# Diagonal correlations of the square-lattice Ising model above and below $T_c$

## Model and premises

Take a model surface layer in which each cell of a square grid has one of two configurations, $\sigma_{m,n}=\pm1$, with energy

$$E=-\sum_{m,n}\left(J_1\sigma_{m,n}\sigma_{m+1,n}+J_2\sigma_{m,n}\sigma_{m,n+1}\right),\qquad J_1,J_2>0 .$$

The grid is infinite and in equilibrium at temperature $T$, and no field favours either configuration. Define

$$K_{1,2}=\frac{J_{1,2}}{k_{\mathrm B}T},\qquad k=\sinh 2K_1\,\sinh 2K_2,\qquad C_N=\langle\sigma_{0,0}\,\sigma_{N,N}\rangle .$$

The correlation $C_N$ is the probability that two cells $N$ diagonal steps apart agree, minus the probability that they differ.

As $T$ rises, $k$ falls monotonically from infinity to zero, so $k=1$ at a single temperature, called $T_c$. Put $p=k$ above $T_c$ and $p=q=1/k$ below it, so that $0<p<1$ on both sides. Asymptotic statements refer to $N\to\infty$ at fixed $T\ne T_c$, and the constants in the $O$ terms may depend on $p$.

For a function $f$ on the unit circle $z=e^{i\theta}$, write $f_n$ for the coefficient of $z^n$ in its Fourier series. Two theorems serve as premises.

**Toeplitz representation.** The Pfaffian (dimer) solution of this model gives the correlation as an $N\times N$ determinant:

$$C_N=\det(\phi_{m-n})_{m,n=0}^{N-1},\qquad \phi(z)=\frac{k-z^{-1}}{|k-z|}.\tag{1}$$

**Strong Szegő limit theorem.** If $g=\ln f$ is single-valued and analytic in an annulus containing the unit circle, and $g_0=0$, then the $N\times N$ determinant $\det(f_{m-n})$ tends to $\exp\sum_{n\ge1}n\,g_ng_{-n}$.

## Step 1: One linear system for both sides of $T_c$

With principal square roots, define

$$\psi=PQ,\qquad P=(1-pz)^{1/2},\qquad Q=(1-p/z)^{-1/2}.$$

This is a Wiener–Hopf factorisation: $P$ and $1/P$ are power series in $z$, while $Q$ and $1/Q$ are power series in $1/z$. All four have constant term 1 and are analytic for $p<|z|<1/p$.

On the unit circle, $|1-pz|^2=(1-pz)(1-p/z)$. Below $T_c$, divide the numerator and denominator of $\phi$ by $k$. Above $T_c$, use $k-z^{-1}=-z^{-1}(1-kz)$ and $|k-z|=|1-kz|$. The results are

$$\phi(z)=\psi(1/z)\quad(T<T_c),\qquad \phi(z)=-z^{-1}\psi(z)\quad(T>T_c).\tag{2}$$

Let $D_N$ be the $N\times N$ determinant $\det(\psi_{m-n})$. The logarithmic series gives $g=\ln\psi$ the coefficients $g_0=0$ and $g_{\pm n}=\mp p^n/(2n)$ for $n\ge1$. Szegő's theorem then yields

$$D_\infty=\exp\left(-\sum_{n\ge1}\frac{p^{2n}}{4n}\right)=(1-p^2)^{1/4}.\tag{3}$$

Replacing $z$ by $1/z$ transposes the matrix, so $C_N=D_N$ below $T_c$. The order parameter $M$, defined by $M^2=\lim C_N$, therefore obeys $M^2=(1-q^2)^{1/4}$ there.

Above $T_c$, the factor $z^{-1}$ makes $\ln\phi$ multivalued, so Szegő's condition fails for $\phi$. We reach $C_N$ through the linear system

$$\sum_{n=0}^{N}\psi_{m-n}\,x_n=\delta_{m0},\qquad m=0,\dots,N.\tag{4}$$

By (3), its determinant $D_{N+1}$ is nonzero for large $N$, so Cramer's rule applies. The minor of the top-left entry is $D_N$. The minor of the top-right entry is $\det(\psi_{m-n+1})$, which above $T_c$ equals $(-1)^NC_N$ because (2) gives $\phi_n=-\psi_{n+1}$. The cofactor sign $(-1)^N$ cancels this sign, leaving

$$x_0=\frac{D_N}{D_{N+1}},\qquad\text{and for }T>T_c,\qquad C_N=D_{N+1}\,x_N.\tag{5}$$

## Step 2: Two auxiliary sequences

The solution of (4) will be expressed through the coefficients of

$$w=\frac QP=\big[(1-pz)(1-p/z)\big]^{-1/2},\qquad v=\frac1w .$$

Both functions are unchanged by $z\to1/z$. Hence $w_n=w_{-n}=\oint z^{n-1}w\,dz/(2\pi i)$, and likewise for $v$.

For $n\ge1$, shrink the contour onto the branch cut from $0$ to $p$, and put $z=pt$. Just above and below the cut, $(1-p/z)^{1/2}=\pm i\sqrt{(1-t)/t}$. Combining the two sides gives

$$\begin{aligned}w_n&=\frac{p^n}{\pi}\int_0^1t^{n-1/2}(1-t)^{-1/2}(1-p^2t)^{-1/2}\,dt,\\ v_n&=-\frac{p^n}{\pi}\int_0^1t^{n-3/2}(1-t)^{1/2}(1-p^2t)^{1/2}\,dt.\end{aligned}\tag{6}$$

Without their last factors, these are Euler beta integrals. Divided by $\pi$ and expanded by Stirling's series, they are respectively

$$\frac{\Gamma(n+\frac12)}{\sqrt\pi\,n!}=\frac{1-\frac1{8n}+O(n^{-2})}{\sqrt{\pi n}},\qquad \frac{\Gamma(n-\frac12)}{2\sqrt\pi\,n!}=\frac{1+\frac3{8n}+O(n^{-2})}{2\sqrt\pi\,n^{3/2}} .$$

Both equal $1/2$ at $n=1$ and decrease with $n$. Since $1-p^2\le1-p^2t\le1$, it follows that

$$|w_n|,\ |v_n|\le\frac{p^n}{\sqrt{1-p^2}}.\tag{7}$$

To restore the last factors, write $1-p^2t=(1-p^2)[1+u(1-t)]$ with $u=p^2/(1-p^2)$. Under the two normalised beta weights, the mean of $1-t$ is $1/(2n+2)$ and $3/(2n+2)$ respectively, and its mean square is $O(n^{-2})$. Taylor expansion of $[1+u(1-t)]^{\mp1/2}$ thus supplies factors $1-u/(4n)$ and $1+3u/(4n)$, up to $O(n^{-2})$. With

$$r=1+2u=\frac{1+p^2}{1-p^2},$$

the coefficients become

$$\begin{aligned}w_n&=\frac{p^n}{\sqrt{\pi n(1-p^2)}}\left[1-\frac{r}{8n}+O(n^{-2})\right],\\ v_n&=-\frac{p^n\sqrt{1-p^2}}{2\sqrt\pi\,n^{3/2}}\left[1+\frac{3r}{8n}+O(n^{-2})\right].\end{aligned}\tag{8}$$

## Step 3: The Wiener–Hopf solution

Form the polynomial $X(z)=\sum_{n=0}^Nx_nz^n$. Equation (4) says that the coefficients of $z^0,\dots,z^N$ in $\psi X$ are $1,0,\dots,0$. So $\psi X$ is a series in $1/z$ with constant term 1, plus $z^{N+1}$ times a series in $z$. Factoring $Q$ out of the first series and $P$ out of the second preserves these forms:

$$PQX=QA+z^{N+1}PB,\qquad A=\sum_{m\ge0}a_mz^{-m},\qquad B=\sum_{l\ge0}b_lz^l,$$

with $a_0=1$. Division by $Q$ and by $P$ gives two equations:

$$PX=A+z^{N+1}vB,\qquad QX=wA+z^{N+1}B .$$

The product $PX$ has no negative powers of $z$, and $QX$ has no powers above $z^N$. Setting the corresponding coefficients on the right to zero gives

$$a_m=-\sum_{l\ge0}v_{N+1+m+l}\,b_l\quad(m\ge1),\qquad b_l=-\sum_{m\ge0}w_{N+1+l+m}\,a_m.\tag{9}$$

The constant term of $PX$ is $x_0$, and the $z^N$ coefficient of $QX$ is $x_N$. Therefore

$$x_0=1+\sum_{l\ge0}v_{N+1+l}\,b_l,\qquad x_N=w_N+\sum_{m\ge1}w_{N+m}\,a_m.\tag{10}$$

To bound the unknowns, let $S_a=\sum_{m\ge1}|a_m|$ and $S_b=\sum_{l\ge0}|b_l|$. Both sums are finite because $A$ and $B$ are analytic in an annulus containing the unit circle. Inserting (7) into (9) gives

$$S_a\le\epsilon S_b,\qquad S_b\le\epsilon(1+S_a),\qquad \epsilon=\frac{p^{N+1}}{(1-p)\sqrt{1-p^2}} .$$

Once $N$ is large enough that $\epsilon<1$, these imply $S_a\le\epsilon^2/(1-\epsilon^2)=O(p^{2N})$. Then $b_l=-w_{N+1+l}$, with errors whose moduli sum to at most $\epsilon S_a=O(p^{3N})$. Equation (10) reduces to

$$x_0=1-\sum_{n>N}v_nw_n+O(p^{4N}),\qquad x_N=w_N+O(p^{3N}).\tag{11}$$

## Step 4: Below $T_c$

The ratio $D_N/D_\infty$ is the product of $D_L/D_{L+1}$ over all $L\ge N$. By (5), each factor is the $x_0$ of (11) with $L$ in place of $N$. A given term $v_nw_n$ occurs in the $n-N$ factors with $L=N,\dots,n-1$, and products of two or more terms contribute $O(p^{4N})$. Hence

$$\frac{D_N}{D_\infty}=1-\sum_{j\ge1}j\,v_{N+j}\,w_{N+j}+O(p^{4N}).\tag{12}$$

From (8),

$$-v_nw_n=\frac{p^{2n}}{2\pi n^2}\left[1+\frac r{4n}+O(n^{-2})\right].$$

Put $n=N+j$ and expand $n^{-2}=N^{-2}[1-2j/N+O(j^2/N^2)]$. The weight $p^{2j}$ makes the remainders summable. Differentiating the geometric series supplies the two sums needed:

$$\sum_{j\ge1}j\,p^{2j}=\frac{p^2}{(1-p^2)^2},\qquad \sum_{j\ge1}j^2p^{2j}=\frac{r\,p^2}{(1-p^2)^2}.$$

The relative $1/N$ term therefore has the coefficient $r/4-2r=-7r/4$. With $p=q$, $C_N=D_N$ and $D_\infty=M^2$, we obtain Wu's asymptotic form for $T<T_c$:

$$\boxed{C_N=M^2\left\{1+\frac{q^{2N+2}}{2\pi N^2(1-q^2)^2}\left[1-\frac{7r}{4N}+O(N^{-2})\right]\right\}}\tag{13}$$

## Step 5: Above $T_c$

Now $p=k$. Equations (3), (7) and (12) give $D_{N+1}=(1-k^2)^{1/4}+O(k^{2N})$. Multiplying by $x_N$ from (11), as (5) requires, yields

$$C_N=(1-k^2)^{1/4}\,w_N+O(k^{3N}).\tag{14}$$

Inserting (8) gives Wu's asymptotic form for $T>T_c$:

$$\boxed{C_N=\frac{k^N}{\sqrt{\pi N}\,(1-k^2)^{1/4}}\left[1-\frac r{8N}+O(N^{-2})\right]}\tag{15}$$

This tends to zero, so $M=0$ above $T_c$. The condition $k=1$ thus separates the ordered phase from the disordered one.

## Decay laws and correlation lengths

Define the connected correlation $G_N=C_N-M^2$ and the correlation length, in diagonal steps, by $1/\xi=-\lim N^{-1}\ln G_N$. Let $\xi_+$ denote its value above $T_c$ and $\xi_-$ its value below. Equations (15) and (13) give, at leading order,

$$\begin{aligned}T>T_c:&\quad G_N\propto N^{-1/2}e^{-N/\xi_+},&\xi_+&=\frac1{|\ln k|},\\ T<T_c:&\quad G_N\propto N^{-2}e^{-N/\xi_-},&\xi_-&=\frac1{2\ln k}.\end{aligned}$$

The Ornstein–Zernike law in $d$ dimensions is a decay proportional to $N^{-(d-1)/2}e^{-N/\xi}$, with power $-1/2$ for $d=2$. The diagonal correlation obeys it above $T_c$ and violates it below, where the power is $-2$. The difference arises because (14) contains one coefficient, $w_N$, whereas (12) contains products $v_nw_n$, in which the decay rates add and the powers $-3/2$ and $-1/2$ add.

Call two temperatures dual if their values of $k$ are reciprocal. They share the same $p$, so for every dual pair

$$\frac{\xi_+}{\xi_-}=2 .$$

Near $T_c$, put $\tau=T/T_c-1$. Since $K_{1,2}\propto1/(1+\tau)$, differentiation gives $\ln k=-\lambda\tau+O(\tau^2)$, where $\lambda=2K_1\coth2K_1+2K_2\coth2K_2$ is evaluated at $T_c$. Thus $\xi_+\sim1/(\lambda|\tau|)$ and $\xi_-\sim1/(2\lambda|\tau|)$. Both lengths diverge with exponent 1, and their ratio at equal $|\tau|$ tends to 2.

The $1/N$ terms in (13) and (15) are small when $N\gg r$. Because $r=\coth|\ln k|\sim1/(\lambda|\tau|)$, the separation needed to meet this condition diverges together with the correlation lengths.

## Numerical illustration

Assume equal couplings $J_1=J_2$ for the model layer, and take $T/T_c$ = 1.1 and $N$ = 20. The condition $k=1$ gives $K_1=K_2=\tfrac12\ln(1+\sqrt2)$ = 0.4407 at $T_c$. At the chosen temperature the couplings are 0.4006, so $k$ = 0.7917 and $r$ = 4.36. The correlation length is $\xi_+$ = 4.28 diagonal steps.

The dual temperature, at which $q$ equals this $k$, is $T/T_c$ = 0.912. There $M^2$ = 0.782 and $\xi_-$ = 2.14 diagonal steps.

The determinant (1) can be evaluated directly. Since $\phi=(k-1/z)w$ above $T_c$ and $\phi=(1-q/z)w$ below, its entries are $\phi_n=kw_n-w_{n+1}$ and $\phi_n=w_n-qw_{n+1}$ respectively.

| Method | $C_N$ at $T/T_c$ = 1.1 | $C_N/M^2-1$ at the dual temperature |
|---|---|---|
| Determinant (1) | 0.001473 | 1.147 × 10⁻⁷ |
| (14) and (12), without the $O$ terms | 0.001473 | 1.147 × 10⁻⁷ |
| (15) and (13), leading term | 0.001511 | 1.568 × 10⁻⁷ |
| (15) and (13), with the $1/N$ term | 0.001469 | 9.702 × 10⁻⁸ |

At the dual temperature, $7r/(4N)$ = 0.381, and the leading term of (13) overestimates the connected correlation by 37%. At $T/T_c$ = 1.1, the correction $r/(8N)$ = 0.0272 is smaller. The leading term of (15) lies 2.5% above the determinant, and including the $1/N$ term reduces the discrepancy to 0.27%.

The asymptotic forms become accurate much more slowly below $T_c$ than above it, as the coefficients $7r/4$ and $r/8$ of their $1/N$ terms suggest. The curves show, against $N$, the form (15) divided by (14) at $T/T_c$ = 1.1, and $C_N/M^2-1$ from (13) divided by its value from (12) at the dual temperature $T/T_c$ = 0.912, all without the $O$ terms. On both sides the leading term is too large, while including the $1/N$ term gives a value that is too small but approaches the full result faster.

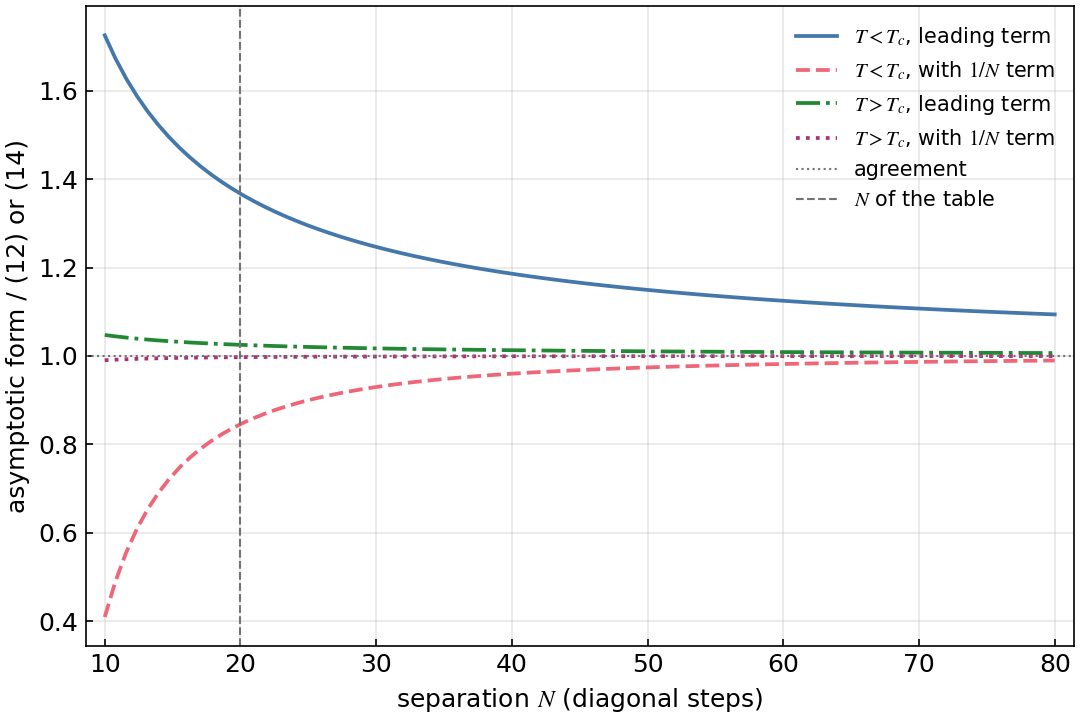

